# How much oxygen can bare silicon take?

**Student:** A silicon wafer sits in flowing argon with a trace of oxygen. The reaction $\mathrm{Si+O_2\to SiO_2}$ has an equilibrium oxygen pressure. If the argon contains more oxygen than that, the wafer must grow an oxide. Why would I need a diffusion calculation?

**Lecturer:** Because equilibrium at the surface involves the oxygen pressure at the surface, and you quoted the pressure in the bulk gas. A bare surface consumes oxygen by

$$\mathrm{Si(s)+\tfrac12 O_2(g)\to SiO(g)},$$

and the product leaves as a gas. The oxygen pressure therefore falls between the bulk and the wafer. We want the largest bulk oxygen pressure at which the surface stays bare.

**Student:** Then tell me what you are assuming before you calculate.

## Premises and notation

**Lecturer:** These are the premises.

1. The gas is ideal, isothermal at temperature $T$, and at uniform total pressure $P$. The flow is steady.
2. O₂ and SiO are dilute in argon. Each diffuses with its own constant coefficient.
3. SiO is the one gaseous product. It is absent from the incoming gas, and it does not react with O₂ inside the gas.
4. The surface reaction is fast enough to keep Si, O₂ and SiO in local equilibrium at the surface. The wafer itself stores no oxygen.
5. Si and SiO₂ are pure solids of unit activity. Oxide forms as soon as its formation lowers the Gibbs energy, so there is no nucleation barrier.
6. The boundary-layer thickness of each species is proportional to the square root of its diffusion coefficient.

Subscript O means O₂ and subscript S means SiO. Superscripts b and s mean bulk gas and gas at the surface. The superscript eq marks a pressure over coexisting Si and SiO₂. The standard pressure $p^\circ$ is 1 bar.

**Student:** Premise 6 looks chosen to give a neat answer. I will want a flow for which it is true.

**Lecturer:** You will get one. First we need to know what the surface can tolerate.

## What decides between bare silicon and oxide

**Lecturer:** Let $A_1$ and $A_2$ be the negatives of the standard reaction Gibbs energies, per mole of reaction as written, for

$$\mathrm{Si+\tfrac12O_2\to SiO},\qquad \mathrm{Si+O_2\to SiO_2}.$$

Their equilibrium constants are $K_1=e^{A_1/RT}$ and $K_2=e^{A_2/RT}$. When both solids are present, the second reaction fixes the oxygen pressure:

$$K_2=\frac{p^\circ}{p_O^{eq}}\quad\Rightarrow\quad p_O^{eq}=p^\circ e^{-A_2/RT}.$$

The first reaction then fixes the SiO pressure:

$$p_S^{eq}=p^\circ K_1\sqrt{\frac{p_O^{eq}}{p^\circ}}=p^\circ\exp\!\left(\frac{2A_1-A_2}{2RT}\right).$$

**Student:** So there are two thresholds, one for oxygen and one for SiO. Which one does the surface obey?

**Lecturer:** They are the same threshold. Premise 4 gives, on the bare surface,

$$\frac{p_S^s}{p^\circ}=K_1\sqrt{\frac{p_O^s}{p^\circ}}.$$

The same relation holds for the two equilibrium pressures. Divide one by the other and square:

$$\frac{p_O^s}{p_O^{eq}}=\left(\frac{p_S^s}{p_S^{eq}}\right)^2\equiv q^2.$$

Both pressures reach their thresholds together, at $q=1$.

**Student:** And which side of $q=1$ is bare? More SiO could mean that more oxide is being removed.

**Lecturer:** Test the reaction that removes oxide in contact with silicon,

$$\mathrm{Si(s)+SiO_2(s)\to 2SiO(g)}.$$

Its standard Gibbs energy is $A_2-2A_1$. At the surface pressure $p_S^s$ its Gibbs energy is

$$\Delta G=A_2-2A_1+2RT\ln\frac{p_S^s}{p^\circ}=2RT\ln q.$$

For $q<1$ this is negative, so oxide would be consumed and the surface stays bare. For $q>1$ the reverse reaction lowers the Gibbs energy, and by premise 5 oxide forms.

## The oxygen balance

**Student:** So now I need the SiO pressure at the surface. Surely each oxygen molecule that arrives is matched by one SiO molecule that leaves.

**Lecturer:** Count atoms. One O₂ molecule brings two oxygen atoms, and one SiO molecule removes one. Let $J_O$ be the molar flux of O₂ toward the surface and $J_S$ the molar flux of SiO away from it, both counted positive. With no oxygen stored in the wafer,

$$J_S=2J_O.$$

Define the layer thicknesses $\delta_O$ and $\delta_S$ by

$$J_O=\frac{D_O}{RT}\,\frac{p_O^b-p_O^s}{\delta_O},\qquad J_S=\frac{D_S}{RT}\,\frac{p_S^s}{\delta_S}.$$

The bulk SiO pressure is zero by premise 3. Substitution into the balance gives

$$p_O^b-p_O^s=\frac12\,\frac{D_S}{D_O}\,\frac{\delta_O}{\delta_S}\,p_S^s.$$

**Student:** Two molecules leave for each one that arrives. That makes a net wind away from the surface, and your fluxes ignore it.

**Lecturer:** Let us see what it does. Take fluxes away from the surface as positive, in a frame attached to the surface. If O₂ has total flux $-N$, SiO has $2N$. Argon does not cross the surface, so the net flux there is $N$. Each species has a diffusive part and a part carried by the net flux in proportion to its mole fraction $x_i$. The diffusive parts are therefore

$$-N-x_ON=-N(1+x_O),\qquad 2N-x_SN=2N\left(1-\tfrac12x_S\right).$$

The relative corrections at the surface are $x_O$ and $x_S/2$. They vanish in the dilute limit. The wind speed is $N$ divided by the total molar concentration. Since $N$ is proportional to the small differences of O₂ concentration that drive it, this speed vanishes in the same limit. Premise 2 means that we work to leading order in the mole fractions.

## A flow that gives the square root

**Student:** Fine. Now justify $\delta\propto D^{1/2}$.

**Lecturer:** Let gas pass over the wafer with uniform speed $U$, parallel to the surface, down to the surface itself. Let $x$ be the distance from the leading edge and $y$ the height above the wafer. Neglect diffusion along the flow. Those are the premises of this flow model. Each dilute species then obeys

$$U\frac{\partial p}{\partial x}=D\frac{\partial^2p}{\partial y^2}.$$

Suppose for the moment that the surface pressure does not depend on $x$. Write

$$p=p^s+(p^b-p^s)f(u),\qquad u=\frac y2\sqrt{\frac{U}{Dx}}.$$

Since $\partial u/\partial x=-u/(2x)$ and $(\partial u/\partial y)^2=U/(4Dx)$, the diffusion equation becomes

$$-\frac{Uu}{2x}f'=\frac{U}{4x}f''\quad\Rightarrow\quad f''=-2uf'.$$

One integration gives $f'=Ce^{-u^2}$. The conditions $f(0)=0$ and $f(\infty)=1$ require $C=2/\sqrt\pi$, so $f=\operatorname{erf}u$. The slope at the surface is

$$\left.\frac{\partial p}{\partial y}\right|_{0}=(p^b-p^s)\frac{2}{\sqrt\pi}\,\frac12\sqrt{\frac{U}{Dx}}=(p^b-p^s)\sqrt{\frac{U}{\pi Dx}}.$$

The flux definition has slope $(p^b-p^s)/\delta$, hence

$$\delta=\sqrt{\frac{\pi Dx}{U}}.$$

At a given place in a given flow, $\delta_O/\delta_S=(D_O/D_S)^{1/2}$. This is premise 6.

**Student:** You slipped in a surface pressure that is the same all along the wafer. The layer thickens downstream. Why should the surface not notice?

**Lecturer:** Both layers thicken as $x^{1/2}$, so their ratio stays fixed. But you are right to ask whether another solution exists. Leave the surface pressures free to vary with $x$, and give each species its own stretched height,

$$\eta=y\sqrt{U/D_i}.$$

Both fields then obey $\partial p/\partial x=\partial^2p/\partial\eta^2$. Compare them at equal $\eta$ through

$$w(x,\eta)=2\sqrt{D_O}\,\bigl[p_O^b-p_O(x,\eta)\bigr]-\sqrt{D_S}\,p_S(x,\eta).$$

This $w$ obeys the same equation because it is a linear combination. It is zero in the incoming gas and tends to zero far above the wafer.

**Student:** And at the surface?

**Lecturer:** The oxygen balance there reads

$$-D_S\frac{\partial p_S}{\partial y}=2D_O\frac{\partial p_O}{\partial y}.$$

Changing from $y$ to $\eta$ turns each $D_i$ into $\sqrt{D_iU}$. After cancelling $\sqrt U$, we have

$$2\sqrt{D_O}\,\frac{\partial p_O}{\partial\eta}+\sqrt{D_S}\,\frac{\partial p_S}{\partial\eta}=0,$$

which says $\partial w/\partial\eta=0$ at $\eta=0$. Now multiply the equation for $w$ by $w$ and integrate by parts over height. The boundary terms vanish, leaving

$$\frac{d}{dx}\,\frac12\int_0^\infty w^2\,d\eta=-\int_0^\infty\left(\frac{\partial w}{\partial\eta}\right)^2d\eta\le0.$$

The integral on the left starts at zero, cannot be negative and cannot grow. Hence $w=0$ everywhere. At the surface this gives

$$2\sqrt{D_O}\,(p_O^b-p_O^s)=\sqrt{D_S}\,p_S^s$$

at every $x$. Together with the local equilibrium, it fixes the same two surface pressures all along the wafer. The uniform surface pressure is now a result.

**Student:** Could I check the factor without using slopes at all?

**Lecturer:** Yes, by counting what the gas carries past a line at distance $x$. For a uniform surface pressure, SiO has the profile $p_S^s\operatorname{erfc}u$, and the oxygen deficit has the profile $(p_O^b-p_O^s)\operatorname{erfc}u$, each with its own $D$ in $u$. Since $\int_0^\infty\operatorname{erfc}u\,du=1/\sqrt\pi$, the integral of each profile over $y$ is its surface value times

$$2\sqrt{\frac{Dx}{\pi U}}.$$

The SiO carried away must be twice the O₂ removed from the stream. The common factors cancel, and the same surface relation returns.

## The limit

**Student:** Then put the surface condition and the transport together.

**Lecturer:** Insert $p_S^s=q\,p_S^{eq}$ and $p_O^s=q^2p_O^{eq}$:

$$p_O^b=q^2p_O^{eq}+\frac q2\sqrt{\frac{D_S}{D_O}}\;p_S^{eq}.$$

The right side increases with $q$ for positive $q$. Each bulk pressure therefore gives one value of $q$, and the bare surface reaches its limit at $q=1$:

$$p_{O,\max}^b=p_O^{eq}+\frac12\sqrt{\frac{D_S}{D_O}}\;p_S^{eq}.$$

**Student:** There is my original equilibrium pressure, as the first term. You want to throw it away?

**Lecturer:** Compare the terms first. From the expressions for the two equilibrium pressures,

$$\frac{p_O^{eq}}{p_S^{eq}}=\exp\!\left(-\frac{A_1+A_2/2}{RT}\right).$$

When this ratio is much smaller than $\tfrac12(D_S/D_O)^{1/2}$, the surface acts as a sink with nearly zero oxygen pressure. The first term then drops out:

$$\boxed{\,p_{O,\max}^b=\frac12\left(\frac{D_S}{D_O}\right)^{1/2}p_S^{eq}\,}$$

This is Wagner's diffusion limit for active oxidation, the regime in which silicon leaves as SiO and the surface remains bare.

**Student:** I would have put the diffusion coefficients the other way up. Fast oxygen diffusion feeds the reaction that keeps the surface clean.

**Lecturer:** It also makes more SiO, which must get away. At fixed bulk oxygen pressure, the surface pressure is

$$p_S^s=2\left(\frac{D_O}{D_S}\right)^{1/2}p_O^b.$$

A larger $D_O$ raises it, and a larger $D_S$ lowers it. Fast oxygen supply therefore lowers the limit, and fast SiO removal raises it.

**Student:** And the flow speed? Blowing harder should sweep the SiO away.

**Lecturer:** It thins both layers by the same factor. More SiO leaves, but more oxygen arrives. The speed $U$ cancels from the limit, although each flux grows as $U^{1/2}$.

**Student:** What if I replace the square root by another power, $\delta\propto D^n$?

**Lecturer:** The oxygen balance then gives

$$p_{O,\max}^b=\frac12\left(\frac{D_S}{D_O}\right)^{1-n}p_S^{eq}.$$

Layers of equal thickness have $n=0$ and give the full ratio of diffusion coefficients. Our flow has $n=\tfrac12$. The factor $\tfrac12$ in front comes from the atom count and does not depend on $n$.

## A wafer in argon at 1300 K

**Student:** Give me numbers. Would a wafer in argon with 1 ppm of oxygen stay bare?

**Lecturer:** Take $T=$ 1300 K and $P=$ 1 bar, with that oxygen content by mole. For the model we assume $A_1=$ 205 kJ/mol and $A_2=$ 680 kJ/mol at this temperature. We also assume $D_O=$ 2.5 cm²/s and $D_S=$ 2.0 cm²/s in the argon. The results belong to this model wafer.

The SiO pressure over coexisting Si and SiO₂ is

$$p_S^{eq}=p^\circ\exp\!\left(\frac{2A_1-A_2}{2RT}\right),$$

which gives 0.376 Pa. The diffusion factor $(D_S/D_O)^{1/2}$ is 0.894. Half the product of these two numbers is the limit:

| Quantity | Value |
|---|---|
| Largest bulk O₂ pressure for bare Si | 0.168 Pa |
| The same limit as a mole fraction | 1.68 ppm |
| Bulk O₂ pressure in the given argon | 0.100 Pa |
| SiO pressure at the surface in that argon | 0.224 Pa |

**Student:** The given oxygen pressure lies below the limit, and the surface SiO pressure lies below its equilibrium value. So the wafer stays bare. What about the term you dropped?

**Lecturer:** The equilibrium oxygen pressure $p_O^{eq}$ is 4.76 × 10⁻²³ Pa. Its ratio to the diffusion limit is 2.83 × 10⁻²², so dropping it is justified here. The SiO mole fraction at the surface, even at the limit, is 3.76 ppm, and half of that is the relative wind correction to the SiO flux.

**Student:** So the bulk gas holds far more oxygen than my equilibrium pressure, and the silicon is still bare.

**Lecturer:** Yes. The surface consumes the oxygen, and at 1 ppm the SiO escapes fast enough to keep $q$ at 0.594, below the oxide threshold $q=1$.

The height above the wafer, scaled as $y\sqrt{U/(D_Ox)}$, is varied here, and the curves give the O₂ and SiO pressures in the diffusion limit for 1 ppm of oxygen at 1300 K and 1 bar, with $D_O=$ 2.5 cm²/s, $D_S=$ 2.0 cm²/s, $A_1=$ 205 kJ/mol and $A_2=$ 680 kJ/mol. Toward the wafer the oxygen pressure falls from its bulk value to nearly zero, while the SiO pressure rises. Even at the surface, SiO stays below the threshold $p_S^{eq}$, marked by the horizontal line.

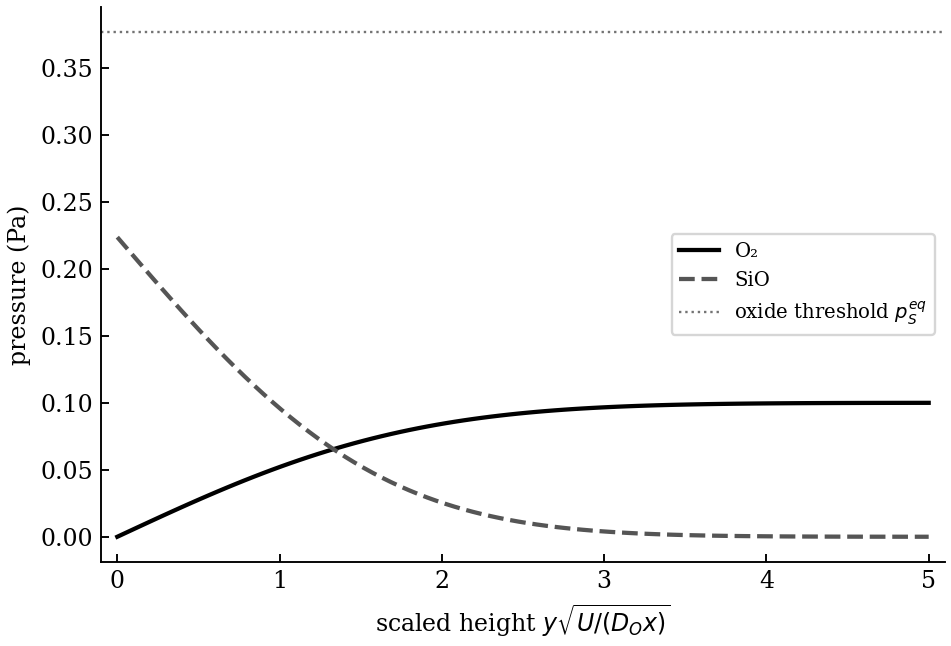

